# Which ferroelectric gate films hold their charge?

A transistor gate stack consists of silicon, 1 nm of silicon dioxide, a ferroelectric film and a metal gate. Add a little positive charge to the gate, just enough to raise the potential of the silicon surface by $\delta\psi_s = 1$ mV. The black line shows how the potential then changes through the stack, calculated from a Landau model of a uniformly polarized film and Poisson's equation for the silicon.

The same line serves every film thickness $t_F$: place the gate at $t_F$, and the height of the line there is the change $\delta V$ in gate voltage that goes with the added charge. The silicon starts from the same state each time.

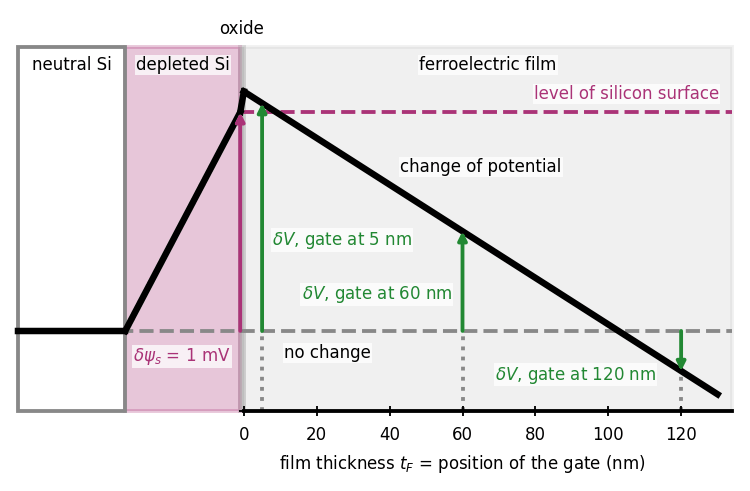

## Exercise

A voltage source holds the gate at a fixed voltage, except when you deliberately change it.

1. For which film thicknesses does the silicon surface move further than the gate voltage, in a state that survives small fluctuations of charge? Explain what decides each limit.
2. Replace the silicon by a semiconductor that needs twice the charge for the same 1 mV rise at its surface. The oxide and the film respond to a given charge as before. Does a 60 nm film still work?

## Solution

**1. The range of thickness.** The gain is $\delta\psi_s/\delta V$, the purple arrow divided by a green one. For a positive gain above 1, the black line at the gate must lie below the purple dashed level but above the grey one. It crosses the purple level at about 9 nm and the grey level at about 103 nm.

At the first crossing, the fall through the film has exactly cancelled the small rise through the oxide. The gate and the silicon surface then move together. A thinner film compensates only part of the oxide's rise.

The second crossing is a matter of stability. Suppose a fluctuation brings the extra charge onto the gate while the source stays at its old voltage. To keep that charge, the stack would need its gate voltage changed by $\delta V$.

- If the green arrow points up, the stack needs more voltage than the source provides. The extra charge flows back, and the state is restored.
- If the arrow points down, the stack needs less than the source provides. Still more charge flows in, and the fluctuation grows.

The film alone, with its downward slope, would always run away at fixed voltage. It is held in place by the rises in the silicon and the oxide, which together form the peak of the black line. That peak has a fixed height, whereas the film's fall grows with every added nanometre. Stability vanishes where the fall has used up the whole peak. Just before that point $\delta V$ is tiny, so the largest gain sits right beside the instability.

The range is therefore about 9 to 103 nm. It concerns small, uniform changes around this one silicon state. Splitting into domains could destroy the state earlier, and in the thicker films of this range the model also has states of lower energy at quite different charges.

**2. The hungrier semiconductor.** The purple arrow stays at 1 mV, but twice the charge now passes through the stack. The oxide's rise and the film's slope both double.

The lower limit does not move: a doubled rise is cancelled by a doubled slope over the same 9 nm. From there, the line must fall by 1 mV to reach the grey level. In the figure this takes $103-9=94$ nm; with twice the slope it takes 47 nm. The new upper limit is

$$t_F \approx 9+47 = 56\ \text{nm}.$$

The 60 nm film now lies beyond it. Its green arrow, which pointed up, has turned over:

$$\delta V \approx 1\ \text{mV}\times\left(1-\frac{60-9}{47}\right)\approx -0.1\ \text{mV}.$$

Nothing in the film has changed, yet its state is no longer stable. The lower limit belongs to the film and the oxide alone, but the upper one also depends on how much charge the semiconductor takes up per millivolt. In a transistor that quantity varies with gate voltage, so a film that is stable at one bias can become unstable at another.